\section*{Traces and dips of \{111\} planes on silicon wafers}

Silicon is taken here as a perfect cubic crystal of the diamond structure, with lattice parameter $a$ and Cartesian axes along the cube edges. The wafer is a flat disc with parallel faces. Its unit normal $\mathbf N$ points out of the front face, and ``down'' means along $-\mathbf N$. Round brackets $(hkl)$ denote one plane and $\{hkl\}$ its symmetry-related family. Square brackets $[uvw]$ denote one direction and $\langle uvw\rangle$ its family. A bar marks a negative index.

The \emph{trace} of a crystal plane is the line in which it cuts the wafer surface. Its \emph{dip} $\theta$ is the acute angle between the plane and the surface. A trace has no arrow, so its direction is defined up to a rotation by $\pi$. At each stop, write down your prediction before you read on.

\subsection*{Problem 1: A plane meets a surface}

A crystal plane has unit normal $\mathbf n$, with its sign chosen so that $0<\mathbf n\cdot\mathbf N<1$. Find its trace, its dip and the side toward which it descends.

\paragraph{Solution.} A vector along the trace lies in both planes, so it is perpendicular to both normals.

\textbf{Stop and predict.} Which product of $\mathbf N$ and $\mathbf n$ gives such a vector?

The cross product does. The angle between two planes equals the angle between their normals, which is acute by the choice of sign. Hence
\begin{equation}
\cos\theta=\mathbf n\cdot\mathbf N,\qquad
\mathbf t=\frac{\mathbf N\times\mathbf n}{\sin\theta},
\label{eq:trace}
\end{equation}
where $\mathbf t$ is a unit vector, because $|\mathbf N\times\mathbf n|=\sin\theta$.

For the side of descent, split $\mathbf n$ into parts along the surface and along $\mathbf N$:
\begin{equation}
\mathbf n=\sin\theta\,\mathbf g+\cos\theta\,\mathbf N,\qquad
\mathbf g=\frac{\mathbf n-\cos\theta\,\mathbf N}{\sin\theta}.
\label{eq:g}
\end{equation}
The unit vector $\mathbf g$ lies in the surface. Substitution in \eqref{eq:trace} gives $\mathbf t=\mathbf N\times\mathbf g$, so the trace is perpendicular to $\mathbf g$.

\textbf{Stop and predict.} Does the plane descend toward $\mathbf g$ or away from it?

Consider the unit vector
\begin{equation}
\mathbf d=\cos\theta\,\mathbf g-\sin\theta\,\mathbf N .
\label{eq:d}
\end{equation}
It satisfies $\mathbf d\cdot\mathbf n=\cos\theta\sin\theta-\sin\theta\cos\theta=0$, so it lies in the crystal plane. It is also perpendicular to $\mathbf t$. Any unit vector in the plane is therefore $\cos\beta\,\mathbf t+\sin\beta\,\mathbf d$, and it descends by $\sin\beta\sin\theta$. The descent is greatest at $\beta=\pi/2$, which is $\mathbf d$ itself. The plane thus descends toward $\mathbf g$, the side toward which its upward normal leans.

In a cubic crystal the plane $(hkl)$ has the equation $hx+ky+lz=\text{constant}$, so its normal is along $[hkl]$. For a wafer of orientation $(HKL)$ this gives
\begin{equation}
\cos\theta=\frac{|hH+kK+lL|}{\sqrt{h^2+k^2+l^2}\,\sqrt{H^2+K^2+L^2}} .
\label{eq:miller}
\end{equation}
The lattice parameter has cancelled. A uniform expansion that keeps the crystal cubic leaves every trace direction and every dip unchanged.

\subsection*{Problem 2: The (001) wafer}

Find the traces and dips of all $\{111\}$ planes on a (001) wafer.

\paragraph{Solution.} The eight vectors $[\pm1\,\pm1\,\pm1]$ are normals of four planes, since opposite vectors belong to the same plane. With $\mathbf N=[001]$, the four upward unit normals are
\begin{equation}
\mathbf n=\frac{1}{\sqrt3}(s_1,s_2,1),\qquad s_1,s_2=\pm1 .
\end{equation}

\textbf{Stop and predict.} How many different dips do these four planes have?

They share one, because $\mathbf n\cdot\mathbf N=1/\sqrt3$ for every choice of signs:
\begin{equation}
\theta_{001}=\arccos\frac{1}{\sqrt3}=54.74^\circ,\qquad \tan\theta_{001}=\sqrt2 .
\label{eq:dip001}
\end{equation}
The directions of descent and the traces are
\begin{equation}
\mathbf g=\frac{1}{\sqrt2}(s_1,s_2,0),\qquad
\mathbf t=\mathbf N\times\mathbf g=\frac{1}{\sqrt2}(-s_2,s_1,0).
\end{equation}

\textbf{Stop and predict.} Four planes, but how many trace directions?

Reversing both signs turns $\mathbf t$ into $-\mathbf t$, which is the same line. The planes (111) and $(\bar1\bar11)$ therefore share the trace direction $[1\bar10]$, while $(\bar111)$ and $(1\bar11)$ share $[110]$. These two directions have zero scalar product, so the traces form a right-angled grid. The two planes behind one trace direction descend toward opposite sides. A trace direction on a (001) wafer thus narrows the choice to two planes and does not decide between them.

\subsection*{Problem 3: The (111) wafer}

Repeat the analysis for a (111) wafer.

\paragraph{Solution.} Now $\mathbf N=[111]/\sqrt3$. One member of the family, (111) itself, is parallel to the surface. It has no trace, and three inclined planes remain.

\textbf{Stop and predict.} Will they be steeper or shallower than on the (001) wafer?

The upward normals of the inclined planes are $[11\bar1]$, $[\bar111]$ and $[1\bar11]$. Each has the scalar product $1+1-1=1$ with $[111]$, and both vectors have length $\sqrt3$. Therefore
\begin{equation}
\theta_{111}=\arccos\frac13=70.53^\circ,\qquad
\sin\theta_{111}=\frac{2\sqrt2}{3},\qquad \tan\theta_{111}=2\sqrt2 .
\label{eq:dip111}
\end{equation}
The planes are steeper here.

The two dips are linked. On the (001) wafer, the normals of (111) and $(\bar1\bar11)$ lean by $\theta_{001}$ to opposite sides of $\mathbf N$ in one vertical plane, so the angle between them is $2\theta_{001}$. Its cosine is $(-1-1+1)/3=-1/3$. The acute angle between the two planes is its supplement:
\begin{equation}
\theta_{111}=\pi-2\theta_{001}.
\end{equation}

For the traces, introduce axes in the surface,
\begin{equation}
\hat{\mathbf x}=\frac{[1\bar10]}{\sqrt2},\qquad
\hat{\mathbf y}=\frac{[11\bar2]}{\sqrt6},\qquad
\hat{\mathbf x}\times\hat{\mathbf y}=\mathbf N ,
\end{equation}
and measure azimuths from $\hat{\mathbf x}$ toward $\hat{\mathbf y}$. For $(11\bar1)$, removing the part of the normal along $\mathbf N$ leaves
\begin{equation}
[11\bar1]-\tfrac13[111]=\tfrac23[11\bar2],
\end{equation}
so this plane descends toward $+\hat{\mathbf y}$ and its trace is parallel to $\hat{\mathbf x}$.

\textbf{Stop and predict.} A rotation by $2\pi/3$ about [111] permutes the cube axes. Where does it send this plane and its trace?

It carries the plane into the other two inclined planes in turn. The directions of descent are therefore $2\pi/3$ apart:

\begin{center}
\begin{tabular}{lllll}
Plane & Descends toward & Azimuth of $\mathbf g$ & Trace & Azimuth of trace\\
\hline
$(11\bar1)$ & $[11\bar2]$ & $\pi/2$ & $[1\bar10]$ & $0$\\
$(1\bar11)$ & $[1\bar21]$ & $11\pi/6$ & $[10\bar1]$ & $\pi/3$\\
$(\bar111)$ & $[\bar211]$ & $7\pi/6$ & $[01\bar1]$ & $2\pi/3$
\end{tabular}
\end{center}

The traces have no arrows, so their azimuths count modulo $\pi$. They are $\pi/3$, or $60^\circ$, apart. Parallel lines in these three directions outline equilateral triangles. Each direction belongs to one inclined plane, so on a (111) wafer the trace direction identifies the plane.

\subsection*{Problem 4: Which slip leaves a line?}

Take as a premise that slip occurs on $\{111\}$ planes by vectors $\mathbf b=\tfrac a2\langle110\rangle$ lying in the plane. One such slip has crossed an inclined plane of a (111) wafer completely. Find the height of the surface step along the trace.

\paragraph{Solution.} The crystal on one side of the plane has moved by $\mathbf b$ relative to the other side. The step height is the part of this displacement along the surface normal,
\begin{equation}
\Delta=|\mathbf b\cdot\mathbf N| .
\end{equation}
For the plane $(11\bar1)$ the candidates, up to sign, are $\tfrac a2[1\bar10]$, $\tfrac a2[101]$ and $\tfrac a2[011]$. Each is perpendicular to $[11\bar1]$.

\textbf{Stop and predict.} One of the three leaves no step. Which one?

The first is parallel to the trace, so it shifts the surface along itself and $\Delta=0$. For each of the other two,
\begin{equation}
\Delta=\frac a2\,\frac{2}{\sqrt3}=\frac{a}{\sqrt3}=\sqrt{\tfrac23}\;|\mathbf b|,\qquad |\mathbf b|=\frac{a}{\sqrt2}.
\label{eq:step}
\end{equation}
The step is thus 0.816 of the slip vector's length.

The dip gives the same height by another route. The vector $[101]$ makes an angle $\pi/3$ with the trace, so its part along the line of steepest descent is $|\mathbf b|\sqrt3/2$. Multiplication by $\sin\theta_{111}$ gives
\begin{equation}
\Delta=\frac{a}{\sqrt2}\,\frac{\sqrt3}{2}\,\frac{2\sqrt2}{3}=\frac{a}{\sqrt3}.
\end{equation}
If $m$ equal slips of this kind follow one another on the same plane, the step grows to $ma/\sqrt3$. Slip on the (111) plane parallel to the surface has $\mathbf b\cdot\mathbf N=0$ and leaves no step. The straight slip steps on a (111) wafer therefore run in the three directions of Problem 3.

\subsection*{Problem 5: From the front face to the back}

A slip plane runs through a wafer of thickness $T$. Describe both faces by the same surface coordinates, as if the wafer were transparent and viewed from the front. How far apart are the two traces of the plane?

\paragraph{Solution.} Follow the line of steepest descent. By \eqref{eq:d}, a path of length $\ell$ along $\mathbf d$ descends by $\ell\sin\theta$ and advances by $\ell\cos\theta$ toward $\mathbf g$. The back face is reached when $\ell\sin\theta=T$.

\textbf{Stop and predict.} Does a steeper plane give a larger or a smaller offset?

The path length and the offset are
\begin{equation}
\ell=\frac{T}{\sin\theta},\qquad s=T\cot\theta ,
\label{eq:offset}
\end{equation}
so the offset falls as the dip rises toward $\pi/2$. The back trace is parallel to the front trace and displaced by $s$ toward $\mathbf g$. With \eqref{eq:dip001} and \eqref{eq:dip111},
\begin{equation}
s_{001}=\frac{T}{\sqrt2},\qquad s_{111}=\frac{T}{2\sqrt2}.
\label{eq:two}
\end{equation}
At equal thickness the offset on a (001) wafer is twice that on a (111) wafer.

The offset per thickness, $s/T=\cot\theta$, is plotted against the dip $\theta$, with vertical lines at the dips of the inclined $\{111\}$ planes on the two wafers. The curve falls from 0.707 at the (001) line to 0.354 at the (111) line, and reaches zero for a plane perpendicular to the surface.

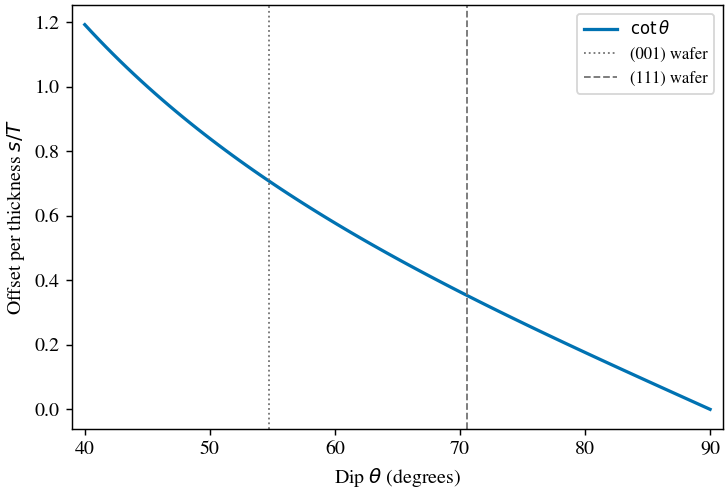

This settles the choice left open in Problem 2. Two planes that share one front trace on a (001) wafer reach the back face on opposite sides of it, a distance $2s_{001}=\sqrt2\,T$ apart. The side on which the back trace appears names the plane.

\subsection*{Problem 6: Slip lines on a 150 mm (111) wafer}

A circular (111) silicon wafer has a diameter of 150 mm and a thickness of $T=0.675$ mm. A mark on the front face gives the direction $\hat{\mathbf x}=[1\bar10]/\sqrt2$. Six straight slip lines are seen on the front, two in each trace direction. The two lines of a pair lie on opposite sides of the centre, and every line is $p=70$ mm from it. Each slip plane runs through the whole thickness and from rim to rim. These data define the exercise. Identify the planes, then find the lengths of the lines on both faces.

\paragraph{Solution.} \emph{Identification.} The table in Problem 3 assigns lines parallel to the mark to $(11\bar1)$. Lines at azimuth $\pi/3$ belong to $(1\bar11)$, and lines at azimuth $2\pi/3$ to $(\bar111)$. All six planes dip at $70.53^\circ$. Since the lines are visible as steps, Problem 4 excludes slip purely along the trace.

\emph{Front face.} With $R$ the wafer radius, a line at distance $p$ from the centre is a chord of length
\begin{equation}
L=2\sqrt{R^2-p^2}=53.85\ \text{mm}.
\label{eq:front}
\end{equation}
The feet of the perpendiculars from the centre to the six lines are $\pi/3$ apart in azimuth. Seen from the centre, each chord covers an angle $\arccos(p/R)=21.0^\circ$ on either side of its foot. This is less than $\pi/6$, so neighbouring chords do not meet. The front pattern is unchanged by a rotation through $\pi/3$.

\textbf{Stop and predict.} Will the pattern on the back have the same sixfold symmetry?

\emph{Back face.} By \eqref{eq:two} every trace moves by
\begin{equation}
s=\frac{T}{2\sqrt2}=0.239\ \text{mm}
\end{equation}
toward its own $\mathbf g$. The slipped strip between the faces has the width $T/\sin\theta_{111}=0.716$ mm, measured in the slip plane.

The two lines of a pair belong to parallel planes and so move in the same direction. The line already on the $\mathbf g$ side of the centre moves outward, to the distance $p+s$. Its partner moves inward, to the distance $p-s$. Their back-face lengths are
\begin{align}
L_+&=2\sqrt{R^2-(p+s)^2}=52.59\ \text{mm},\\
L_-&=2\sqrt{R^2-(p-s)^2}=55.08\ \text{mm}.
\end{align}
The outward-moving line is shorter on the back than on the front, and its partner is longer. The three short lines have their feet at the azimuths $\pi/2$, $7\pi/6$ and $11\pi/6$, and the three long lines lie opposite them. A rotation through $\pi/3$ exchanges short and long lines, while a rotation through $2\pi/3$ preserves the pattern. The back therefore shows threefold symmetry.

\textbf{Stop and predict.} Can the dip be recovered from the two back-face lengths without measuring the offset?

Squaring a quarter of each length and subtracting removes $R$:
\begin{equation}
\left(\frac{L_-}{4}\right)^2-\left(\frac{L_+}{4}\right)^2=\frac{(p+s)^2-(p-s)^2}{4}=ps .
\end{equation}
Since $\tan\theta=T/s$,
\begin{equation}
\tan\theta=\frac{pT}{(L_-/4)^2-(L_+/4)^2},
\end{equation}
and the lengths found above return $\theta=70.53^\circ$, the dip of the inclined $\{111\}$ planes. The front lines, $60^\circ$ apart, identify the slip planes, and the back lines confirm how steeply and toward which side those planes descend.